# Decay length of the iron memory tail

## Statement

A buffer layer grows monolayer by monolayer, each monolayer of thickness $d$. Its iron passes through a reservoir on the growing surface, and the reservoir retains a fraction $R$ of its content during the growth of each monolayer. The iron source is shut off when the surface is at $z=0$, and the last monolayer grown before shut-off holds the iron concentration $N_0$. The iron built in after that moment is called the memory tail.

**Profile.** Under premises P1 to P4 below, the concentration at the monolayer positions $z=d,2d,\dots$ is

$$N_{\mathrm{Fe}}(z)=N_0\,e^{-z/\lambda},\qquad \lambda=-\frac{d}{\ln R}. \tag{1}$$

The decay length $\lambda$ is positive because $0<R<1$. The number of iron atoms per unit area in the whole tail is

$$Q=N_0\,d\,\frac{R}{1-R}. \tag{2}$$

**End of compensation.** If each iron atom is a single acceptor and the layer contains a uniform donor concentration $N_D<N_0$ (premise P5), the iron can bind all the donor electrons up to the height

$$z_c=\lambda\,\ln\frac{N_0}{N_D}. \tag{3}$$

**Space charge.** In electrostatic equilibrium (premises P6 and P7), $z_c$ is the plane at which the space charge changes sign. The space-charge layer has the width $w\lambda$ and the edges

$$z_1=z_c-\lambda\ln\frac{w}{1-e^{-w}},\qquad z_2=z_c+\lambda\ln\frac{e^{w}-1}{w}, \tag{4}$$

where $w$ is the positive root of

$$w\left(\frac{w}{2}\coth\frac{w}{2}-1\right)=\frac{\varepsilon\,\Delta}{q^2N_D\lambda^2}. \tag{5}$$

Here $q$ is the elementary charge, $\varepsilon$ the permittivity and $\Delta$ the depth of the acceptor level below the conduction-band edge. Free electrons are present above $z_2$.

## Premises and conventions

**P1. Geometry.** The layer is laterally uniform, and $z$ increases in the growth direction. Monolayer $k$ occupies $(k-1)d<z\le kd$. Its iron concentration $N_k$ is the number of iron atoms per unit volume averaged over the monolayer, and it is assigned to the upper face $z=kd$. Monolayers with $k\le0$ are grown before shut-off. In gallium nitride a monolayer means one gallium plane together with its nitrogen plane.

**P2. Linear reservoir.** When monolayer $k$ is complete, the surface carries $\sigma_k$ iron atoms per unit area. At the start of the growth of monolayer $k$ the source adds a dose of $F_k$ atoms per unit area. Of the iron then present, a fraction $p>0$ is buried in that monolayer, a fraction $s\ge0$ is lost to the gas, and a fraction $R>0$ stays on the surface, so that

$$p+s+R=1 .$$

The three fractions depend neither on $k$ nor on the content of the reservoir.

**P3. Abrupt shut-off.** $F_k=0$ for all $k\ge1$. After shut-off no iron reaches the surface from the source, the reactor walls or the gas.

**P4. Frozen bulk.** A buried iron atom stays in its monolayer. It neither diffuses nor returns to the surface.

**P5. Charged centres.** Each buried iron atom is an acceptor that is either neutral or singly negative. Each donor supplies one electron, and the donor concentration $N_D$ is uniform, with $0<N_D<N_0$. There are no other centres. The material is called compensated where $N_{\mathrm{Fe}}\ge N_D$.

**P6. Occupation.** Occupations are step functions of energy, as in the zero-temperature limit of Fermi–Dirac statistics. The donor level is placed at the conduction-band edge $E_c$. Electrons at that energy count as free, and where they are present the Fermi level $E_F$ is set equal to $E_c$. The acceptor level lies at $E_c-\Delta$ with $\Delta>0$, and the valence band is full.

**P7. Electrostatics.** The permittivity is uniform, the Fermi level is constant, and the iron profile is treated as the continuous function (1). The space-charge layer lies within the tail, between two neutral, field-free regions. Any polarisation is uniform and therefore carries no volume charge. Charges at outer surfaces and interfaces are screened outside the region considered.

## Proof

### 1. Balance for one monolayer

By P2 the iron available during the growth of monolayer $k$ is $\sigma_{k-1}+F_k$ per unit area. The part that remains on the surface and the part that is buried are

$$\sigma_k=R\,(\sigma_{k-1}+F_k),\qquad N_k\,d=p\,(\sigma_{k-1}+F_k). \tag{6}$$

The factor $d$ converts the volume concentration into a number per unit area. By P4 the value $N_k$ does not change afterwards, so the sequence $N_k$ is the profile of the finished layer. Eliminating the common bracket from the two equations gives

$$N_k=\frac{p}{R\,d}\,\sigma_k . \tag{7}$$

Each monolayer thus records the content of the reservoir with a fixed factor of proportionality. Multiplying the first equation of (6) by $p/(Rd)$ and using (7) for both $k$ and $k-1$ removes the reservoir from the problem:

$$N_k=R\,N_{k-1}+\frac{p}{d}\,F_k . \tag{8}$$

### 2. The tail and its decay length

For $k\ge1$ the source term vanishes by P3, and (8) becomes $N_k=RN_{k-1}$. Then $N_1=RN_0$, and if $N_{k-1}=R^{k-1}N_0$, one more step gives $N_k=R^kN_0$. By induction this holds for every $k\ge0$. With $k=z/d$,

$$N_k=N_0\,e^{k\ln R}=N_0\exp\!\left(\frac{\ln R}{d}\,z\right).$$

Since $p>0$ and $R>0$, the retained fraction lies strictly between 0 and 1 and its logarithm is negative. The coefficient of $z$ can therefore be written as $-1/\lambda$ with $\lambda=-d/\ln R>0$, which proves (1).

No expansion in $1-R$ has been made, so (1) holds at the monolayer positions for any $R$ in this interval. The doses supplied before shut-off enter through the single number $N_0$. Burial and loss enter $\lambda$ through their sum $p+s=1-R$, so two reservoirs with the same $R$ give the same decay length however that sum is divided.

Two consequences follow from the logarithm of (1). The concentration falls by a factor of ten over each thickness

$$z_{10}=\lambda\ln10 ,$$

and two concentrations $N_a$ and $N_b$ at heights $z_a<z_b$ in the tail determine both the decay length and the retained fraction:

$$\lambda=\frac{z_b-z_a}{\ln(N_a/N_b)},\qquad R=e^{-d/\lambda}.$$

### 3. Bounds on the decay length

The inequality $\ln x<x-1$ holds for every positive $x\ne1$. Applied to $x=R$ it gives $-\ln R>1-R$, and applied to $x=1/R$ it gives $-\ln R<(1-R)/R$. Taking reciprocals and multiplying by $d$ yields

$$\frac{R\,d}{1-R}<\lambda<\frac{d}{1-R}. \tag{9}$$

The two bounds differ by $d$. The simple expression $d/(1-R)$ therefore overestimates the decay length by less than one monolayer.

The position of $\lambda$ between the bounds follows for small $\delta=1-R$ from the series $-\ln R=\delta\,(1+\delta/2+\delta^2/3+\dots)$. The reciprocal of the bracket is $1-\delta/2-\delta^2/12+\dots$, so

$$\lambda=d\left(\frac1\delta-\frac12-\frac{\delta}{12}+\dots\right).$$

As $R\to1$, the decay length approaches the midpoint of the interval (9).

### 4. The concentration at shut-off

Let the source deliver a constant dose $F$ during the last $m$ monolayers before shut-off, starting from a surface free of iron. By (8) each dose adds $pF/d$ to the concentration of its own monolayer, and this contribution is multiplied by $R$ in each later monolayer. Summing the geometric series gives

$$N_0=\frac{pF}{d}\sum_{j=0}^{m-1}R^{\,j}=\frac{pF}{(1-R)\,d}\left(1-e^{-md/\lambda}\right), \tag{10}$$

where $R^m=e^{-md/\lambda}$ has been used. As the doped thickness $md$ grows, the concentration approaches the plateau $pF/[(1-R)d]$. The approach to the plateau after switching on and the decay after shut-off have the same characteristic length $\lambda$.

### 5. The iron contained in the tail

Each monolayer of the tail holds $N_kd$ atoms per unit area. For a tail of unlimited thickness the total is

$$Q=N_0\,d\sum_{k=1}^{\infty}R^{\,k}=N_0\,d\,\frac{R}{1-R},$$

which proves (2). By (7) the reservoir at shut-off holds

$$\sigma_0=\frac{R\,N_0\,d}{p}, \tag{11}$$

and therefore

$$Q=\frac{p}{p+s}\,\sigma_0 .$$

The reservoir is divided between the crystal and the gas in the ratio $p:s$. For $s=0$ the tail contains all the iron that was on the surface at shut-off.

The integral of the continuous profile (1) over $z>0$ is $N_0\lambda$. Since $Q/N_0$ is the lower bound in (9), and that bound lies less than $d$ below $\lambda$,

$$N_0(\lambda-d)<Q<N_0\lambda .$$

Replacing the sum by the integral thus changes the result by less than the content of one monolayer at the concentration $N_0$.

### 6. The retained fraction in terms of rates

The fractions of P2 can be obtained from first-order kinetics. Let the surface advance at a constant speed $v$. Suppose that a surface iron atom is buried with a probability $1/\ell$ per unit thickness grown and desorbs with a probability $\gamma$ per unit time. Between doses the reservoir then obeys

$$\frac{\mathrm d\sigma}{\mathrm dt}=-\left(\frac v\ell+\gamma\right)\sigma .$$

One monolayer takes the time $d/v$. Integration over this time gives $R=\exp(-d/\ell-\gamma d/v)$, and insertion in (1) gives

$$\frac1\lambda=\frac1\ell+\frac\gamma v . \tag{12}$$

The buried fraction is the time integral of the burial rate $(v/\ell)\,\sigma$ over the same interval, divided by the initial content, and the lost fraction follows in the same way from $\gamma\sigma$:

$$p=\frac\lambda\ell\,(1-R),\qquad s=\frac{\gamma\lambda}{v}\,(1-R).$$

By (12) these add up to $1-R$, as P2 requires. At fixed $\ell$ and fixed $\gamma>0$, slower growth shortens the tail. For $\gamma=0$ the decay length equals $\ell$ at any growth speed.

### 7. The end of compensation

By P5 each iron atom can bind one electron and each donor supplies one. The profile (1) decreases strictly from $N_0>N_D$ towards zero, so it crosses $N_D$ at a single height $z_c$. The condition

$$N_0\,e^{-z_c/\lambda}=N_D$$

gives (3) on taking logarithms. In the discrete stack, $N_k\ge N_D$ is equivalent to $k\le z_c/d$. The last compensated monolayer therefore has the index $k_c=\lfloor z_c/d\rfloor$, and its upper face lies less than $d$ below $z_c$ or coincides with it.

The electrical meaning of the crossing follows from P6. Let $n$ be the free-electron concentration and $f$ the fraction of acceptors that are filled. In neutral material

$$n+f\,N_{\mathrm{Fe}}=N_D .$$

If free electrons are present, the Fermi level is above the acceptor level and $f=1$. Where $N_{\mathrm{Fe}}>N_D$ this would make $n$ negative, so there $n=0$ and $f=N_D/N_{\mathrm{Fe}}$. The acceptor level is partly filled and must coincide with the Fermi level. Where $N_{\mathrm{Fe}}<N_D$ the acceptors cannot take all the electrons, so $f=1$ and

$$n=N_D-N_{\mathrm{Fe}}=N_D\left(1-e^{-(z-z_c)/\lambda}\right). \tag{13}$$

Equation (3) is linear in $\lambda$ and logarithmic in $N_0$. Lowering $N_0$ by a factor of ten moves $z_c$ down by $z_{10}$, provided that $N_0$ still exceeds $N_D$. To halve $z_c$, one may either lower $N_0$ to $\sqrt{N_0N_D}$ or replace $R$ by $R^2$.

In the kinetic model of step 6, a growth pause of duration $t_p$ at shut-off sets $v=0$ and multiplies the reservoir by $e^{-\gamma t_p}$. Every later concentration is multiplied by the same factor. The decay length is unchanged, and $z_c$ is lowered by $\lambda\gamma t_p$ as long as the result stays positive.

### 8. The space-charge layer

By step 7, $E_c-E_F=\Delta$ in the neutral compensated region and $E_c-E_F=0$ in the neutral region with free electrons. The Fermi level is constant, so the band edge must fall by $\Delta$ between them. The energy of an electron in the electrostatic potential $\varphi$ is $-q\varphi$, and the potential therefore rises by $\Delta/q$ across a layer $z_1<z<z_2$.

Inside this layer $0<E_c-E_F<\Delta$. By P6 all acceptors are filled, all donors are ionised and no free electrons are present. With $u=(z-z_c)/\lambda$, equations (1) and (3) give $N_{\mathrm{Fe}}=N_De^{-u}$, and the charge density is

$$\rho=q\,(N_D-N_{\mathrm{Fe}})=qN_D\left(1-e^{-u}\right).$$

It is negative below $z_c$ and positive above. Poisson's equation reads $\varepsilon\varphi''=-\rho$, where primes denote derivatives with respect to $z$. By P7 the field vanishes at both edges, so the total charge of the layer is zero. With $u_1$ and $u_2$ the values of $u$ at the edges and $w=u_2-u_1$, this condition is

$$\int_{u_1}^{u_2}\left(1-e^{-u}\right)\mathrm du=w-e^{-u_1}+e^{-u_2}=0 .$$

Substituting $u_2=u_1+w$ and solving for the exponentials gives

$$e^{-u_1}=\frac{w}{1-e^{-w}},\qquad e^{-u_2}=\frac{w}{e^{w}-1}, \tag{14}$$

which is (4). For $w>0$ one has $1-e^{-w}<w<e^w-1$, so $u_1<0<u_2$ and the layer encloses $z_c$. The charge integrated upwards from $z_1$ is negative until it returns to zero at $z_2$. Hence $\varphi'>0$ inside the layer, in agreement with the occupations used.

The potential step follows from an integration by parts, whose boundary term vanishes with the field:

$$\frac\Delta q=\int_{z_1}^{z_2}\varphi'\,\mathrm dz=\frac1\varepsilon\int_{z_1}^{z_2}(z-z_c)\,\rho\,\mathrm dz=\frac{qN_D\lambda^2}{\varepsilon}\,J,$$

$$J=\int_{u_1}^{u_2}u\left(1-e^{-u}\right)\mathrm du=\left[\frac{u^2}{2}+(u+1)\,e^{-u}\right]_{u_1}^{u_2}.$$

The first term in the bracket contributes $w\,(u_1+w/2)$. With $e^{-u_1}=w+e^{-u_2}$, the second contributes $w\,e^{-u_2}-w\,(u_1+1)$. The terms in $u_1$ cancel, and (14) gives

$$J=w\left(\frac w2+\frac{w}{e^w-1}-1\right)=w\left(\frac w2\coth\frac w2-1\right).$$

This proves (5). The function $x\coth x$ has the derivative $(\sinh x\cosh x-x)/\sinh^2x$, which is positive for $x>0$, and it rises from 1 without bound. Thus $J$ increases strictly from zero to infinity, and (5) has a single positive root.

The right side of (5) does not contain $N_0$. A change of $N_0$ therefore shifts $z_1$, $z_c$ and $z_2$ by the same distance and leaves the width unchanged. Premise P7 requires $z_1>0$ and a layer that extends beyond $z_2$.

## Numerical illustration

Consider a model of an iron-doped gallium nitride buffer with $N_0$ = 3 × 10¹⁸ cm$^{-3}$ at shut-off and background donors at $N_D$ = 10¹⁵ cm$^{-3}$. The following parameters are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Monolayer thickness $d$ | 0.25 nm |
| Buried fraction $p$ | 0.0008 |
| Lost fraction $s$ | 0.0002 |
| Surface sites per unit area | 10¹⁵ cm$^{-2}$ |
| Relative permittivity $\varepsilon/\varepsilon_0$ | 9 |
| Acceptor depth $\Delta$ | 0.5 eV |

**Decay length.** The retained fraction is $R=1-p-s$ = 0.999. Equation (1) gives $\lambda$ = 249.87 nm, which lies between the bounds 249.75 nm and 250.00 nm of (9). The concentration falls by a factor of ten every 575 nm and takes the following values.

| $z$ (µm) | $N_{\mathrm{Fe}}$ (cm$^{-3}$) | $N_{\mathrm{Fe}}/N_D$ |
|---|---|---|
| 0.5 | 4.06 × 10¹⁷ | 406 |
| 1.0 | 5.48 × 10¹⁶ | 54.8 |
| 1.5 | 7.41 × 10¹⁵ | 7.41 |
| 2.5 | 1.36 × 10¹⁴ | 0.136 |

**Reservoir.** If $N_0$ is the plateau of (10), the dose per monolayer is $F$ = 9.38 × 10¹⁰ cm$^{-2}$. By (11) the surface carries $\sigma_0$ = 9.37 × 10¹³ cm$^{-2}$ at shut-off, which occupies 9.4 % of the surface sites. The tail receives $Q$ = 7.49 × 10¹³ cm$^{-2}$, or 80 % of this amount, and the rest is lost to the gas.

**End of compensation.** With $\ln(N_0/N_D)$ = 8.01, equation (3) gives $z_c$ = 2.00 µm. The last compensated monolayer has the index $k_c$ = 8002. Halving $z_c$ at the same $R$ would require lowering $N_0$ to 5.48 × 10¹⁶ cm$^{-3}$, a reduction by a factor of 54.8.

The height $z$ runs along the horizontal axis of the figure, on whose logarithmic concentration scale the profile (1) with $N_0$ = 3 × 10¹⁸ cm$^{-3}$ and $\lambda$ = 250 nm is a straight line that meets $N_D$ = 10¹⁵ cm$^{-3}$ at $z_c$. Lowering $N_0$ to $\sqrt{N_0N_D}$ at the same $R$ shifts the line down, whereas replacing $R$ by $R^2$ at the same $N_0$ makes it twice as steep. Either change moves the end of compensation to $z_c/2$ = 1.00 µm.

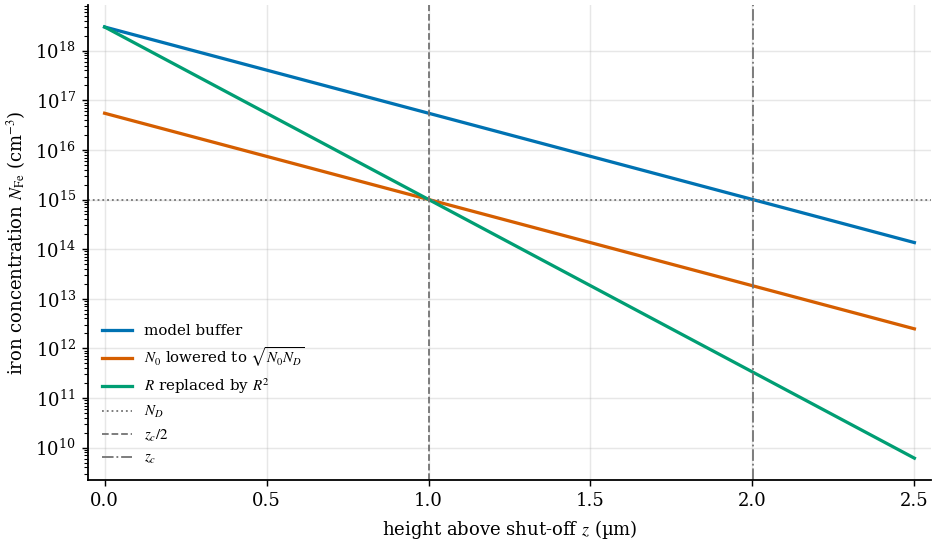

**Space charge.** The right side of (5) equals 3.98, and its root is $w$ = 3.89. The space-charge layer is 0.971 µm wide and extends, by (4), from $z_1$ = 1.66 µm to $z_2$ = 2.63 µm. The lower edge is positive, as P7 requires, and the buffer is taken to extend beyond the upper edge. The iron thus outnumbers the donors for 2.00 µm after shut-off, and free electrons appear a further 0.627 µm above that height, where (13) gives $n$ = 9.19 × 10¹⁴ cm$^{-3}$.